# Firsov inversion: limits, scaling and crossovers

## Conventions and inversion formula

Premises: classical, elastic, non-relativistic collision of an ion (mass $M_1$, laboratory energy $E$) with a free atom at rest (mass $M_2$). The pair potential $V(r)$ falls monotonically to zero at infinity and exceeds $E_c$ at small $r$.

- $E_c = E M_2/(M_1+M_2)$: energy of relative motion, held fixed in the inversion.
- $p$: impact parameter.
- $\Theta(p)$: deflection angle in the centre-of-mass frame, in radians.

The orbit integral, with $r_m$ the turning point, is

$$\Theta(p)=\pi-2p\int_{r_m}^{\infty}\frac{dr}{r^2\sqrt{1-V/E_c-p^2/r^2}} .$$

Set $w=r\sqrt{1-V(r)/E_c}$. Both factors grow with $r$, so $w(r)$ is invertible, and $w=p$ at $r_m$. Let $g(w)=\ln(r/w)=-\tfrac12\ln(1-V/E_c)$. Since $\int_p^\infty dw/(w\sqrt{w^2-p^2})=\pi/(2p)$, the straight-line part cancels $\pi$:

$$\Theta(p)=-2p\int_p^\infty\frac{g'(u)\,du}{\sqrt{u^2-p^2}} .$$

Define $I(w)=\int_w^\infty \Theta(p)\,dp/\sqrt{p^2-w^2}$ and exchange the order of integration, which is allowed because $-g'\ge 0$. The inner integral is

$$\int_w^u\frac{p\,dp}{\sqrt{(p^2-w^2)(u^2-p^2)}}=\frac{\pi}{2},$$

so $I(w)=\pi g(w)$. Hence

$$\boxed{\,r=w\,e^{I(w)/\pi},\qquad V(r)=E_c\left[1-e^{-2I(w)/\pi}\right]\,}$$

As $w\to0$, $r$ tends to the head-on distance, where $V=E_c$. Smaller distances are not reached by the data.

## Dimensional analysis

Let the data have one length $b$: $\Theta=f(p/b)$. With $p=w\cosh t$,

$$I=\int_0^\infty f\!\left(\frac{w}{b}\cosh t\right)dt .$$

$I$ depends on $w/b$ alone, so $V/E_c=F(r/b)$. Two scalings follow:

- Stretching all $p$ by $\lambda$ stretches $r$ by $\lambda$ and leaves $V$ values unchanged.
- Assigning the same angles to an energy $\lambda E_c$ multiplies $V$ by $\lambda$.

## Weak and strong deflection

Let $\eta=I/\pi$.

- **Weak, $\eta\ll1$:** $V=2E_c\eta\,(1-\eta+\dots)$, $r=w(1+\eta+\dots)$.
- **Strong, $\eta\gg1$:** $V=E_c(1-e^{-2\eta})$; the distance from saturation is exponentially small in $\eta$.
- **Crossover**, defined by $V=E_c/2$: $\eta=\tfrac12\ln2$, $r=\sqrt2\,w$.

## Model data

Take the deflection function

$$\Theta(p)=\pi\left(1-\frac{p}{\sqrt{p^2+b^2}}\right).$$

The orbit integral gives this function for $V=A/r^2$ with $A=E_cb^2$. Then $w^2=r^2-b^2$, and the inversion reads

$$I=\frac{\pi}{2}\ln\!\left(1+\frac{b^2}{w^2}\right),\qquad r=\sqrt{w^2+b^2},\qquad V=\frac{E_cb^2}{r^2}.$$

**Small $w/b$:** $r=b\,(1+w^2/2b^2+\dots)$, $V=E_c(1-w^2/b^2+\dots)$.

**Large $w/b$:** $r=w\,(1+b^2/2w^2+\dots)$, $V=E_c(b^2/w^2)(1-b^2/w^2+\dots)$.

**Crossover:** $w=b$, $r=\sqrt2\,b$, $V=E_c/2$.

Linearised inversion sets $r=w$ and $U_1(r)=2E_cI(r)/\pi$. Here

$$\frac{U_1}{V}=\frac{r^2}{b^2}\ln\!\left(1+\frac{b^2}{r^2}\right)=1-\frac{b^2}{2r^2}+\dots=1-\frac{V}{2E_c}+\dots$$

It lies below the full result, since $\ln(1+y)<y$ for $y>0$. At the head-on distance $r=b$ the ratio is $\ln2=$ 0.693.

The linearised potential $U_1$ lies below the full inversion $V$ most clearly at the head-on distance, and the two draw together as $r$ grows. Both are plotted for the model data in units of $E_c$ against $r/b$, at fixed $E_c$ and $b$.

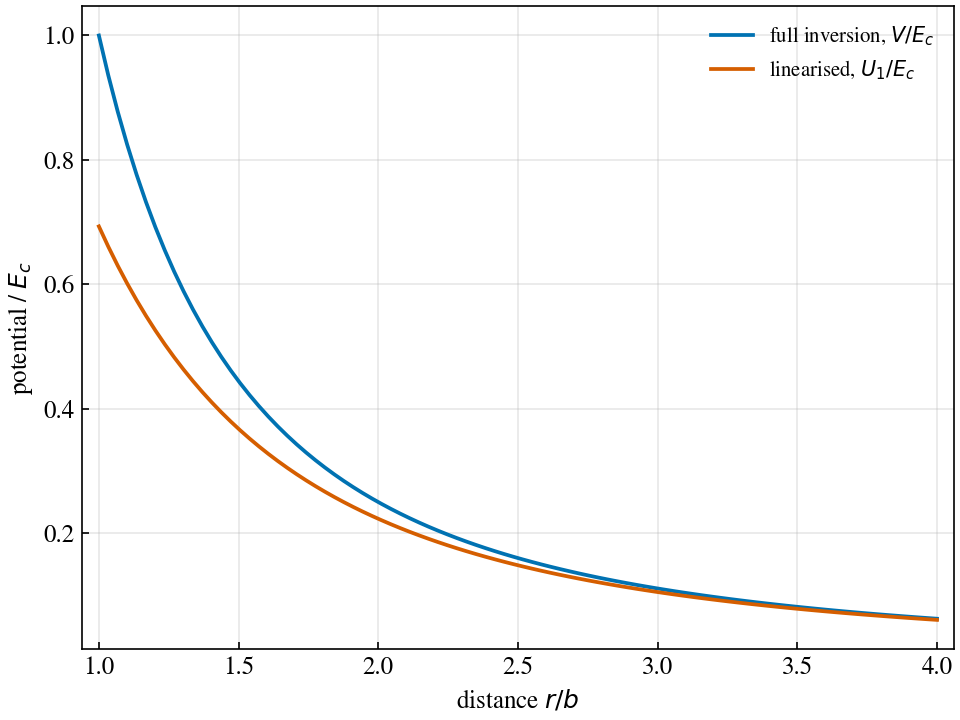

## Na on Cu

Inputs: $E=$ 2000 eV, $M_1=$ 22.990 amu, $M_2=$ 63.546 amu. These give $E_c=$ 1469 eV. The data length is assumed, $b=$ 0.4 Å, so $A=$ 235 eV Å². The potentials below are those of this model.

| $w/b$ | $r$ (Å) | $V$ (eV) | $V$ with leading correction (eV) |
|---|---|---|---|
| 1/4 | 0.412 | 1382 | 1377 |
| 1 | 0.566 | 734.3 | crossover |
| 4 | 1.65 | 86.39 | 86.05 |

## Energy at fixed potential

Hold $A$ fixed. Then $b=\sqrt{A/E_c}$: a fourfold energy halves the head-on distance. At fixed $p$:

- **High energy, $E_c\gg A/p^2$:** $\displaystyle\Theta=\frac{\pi A}{2E_cp^2}\left(1-\frac{3A}{4E_cp^2}+\dots\right)$.
- **Low energy, $E_c\ll A/p^2$:** $\displaystyle\Theta=\pi\left[1-p\sqrt{\frac{E_c}{A}}\left(1-\frac{E_cp^2}{2A}+\dots\right)\right]$.
- **Crossover:** $E_c=A/p^2$, where $p=b$.

At $p=$ 1 Å the crossover is at $E_c=$ 235 eV, or a laboratory energy of 320 eV. At the stated beam energy, $\Theta=$ 12.9 degrees; the leading high-energy term gives 14.4 degrees, and with its correction 12.7 degrees.

## Mass ratio

With $\mu=M_1/M_2$, $E_c=E/(1+\mu)$.

- **$\mu\ll1$:** $E_c=E(1-\mu+\dots)$.
- **$\mu\gg1$:** $E_c=(E/\mu)(1-1/\mu+\dots)$.
- **Crossover:** $\mu=1$, $E_c=E/2$.

For Na on Cu, $\mu=$ 0.362, on the light-ion side. At fixed $E$ and $A$, $b=\sqrt{A(1+\mu)/E}$ grows with $\mu$.

## Cut-off of the data

Let the data end at $p=P$, and let $I_P$ be the integral from $w$ to $P$. The missing part is $\pi\delta$, with

$$\delta=\frac1\pi\int_P^\infty\frac{\Theta\,dp}{\sqrt{p^2-w^2}} .$$

The inversion then returns $r_P=re^{-\delta}$ and $V_P=E_c[1-(w^2/r^2)e^{2\delta}]$. The model potential at the same distance is $V(r_P)=E_c(b^2/r^2)e^{2\delta}$. Using $r^2=w^2+b^2$,

$$V_P-V(r_P)=-E_c\left(e^{2\delta}-1\right).$$

**Long data, $P\gg w,b$.** Expanding the integrand in $1/p$ gives

$$\delta=\frac{b^2}{4P^2}\left[1+\frac{2w^2-3b^2}{8P^2}+\dots\right],$$

$$V_P-V(r_P)=-\frac{A}{2P^2}\left[1+\frac{2w^2-b^2}{8P^2}+\dots\right].$$

To leading order the cut-off lowers the potential by a constant, half of $V(P)$. The relative error is $r^2/(2P^2)$, so a tolerance $\tau\ll1$ needs $P=r/\sqrt{2\tau}$.

**Short data, $P\to w$.** Put $h=(P-w)/w$. Then $I_P=\Theta(w)\sqrt{2h}\,[1+O(h)]$, and

$$V_P=2E_c\eta_P(1-\eta_P+\dots),\qquad \eta_P=\frac{\Theta(w)}{\pi}\sqrt{2h}.$$

**Crossover**, defined by $I_P=I/2$:

- For $w\gg b$, $\Theta=\pi b^2/2p^2$ gives $I_P/I=\sqrt{1-w^2/P^2}$, hence $P=2w/\sqrt3$.
- For $w\ll b$, $I\to\pi\ln(b/w)$, while $I_P\to\pi\ln(2P/w)$ for $w\ll P\ll b$. Hence $P\to\tfrac12\sqrt{wb}$.

For the Na–Cu model, take $P=$ 2 Å and $w=b$. The inversion returns $V_P=$ 719.6 eV at $r_P=$ 0.5601 Å, which is 29.5 eV below the model potential there. The leading term $A/(2P^2)$ gives 29.4 eV.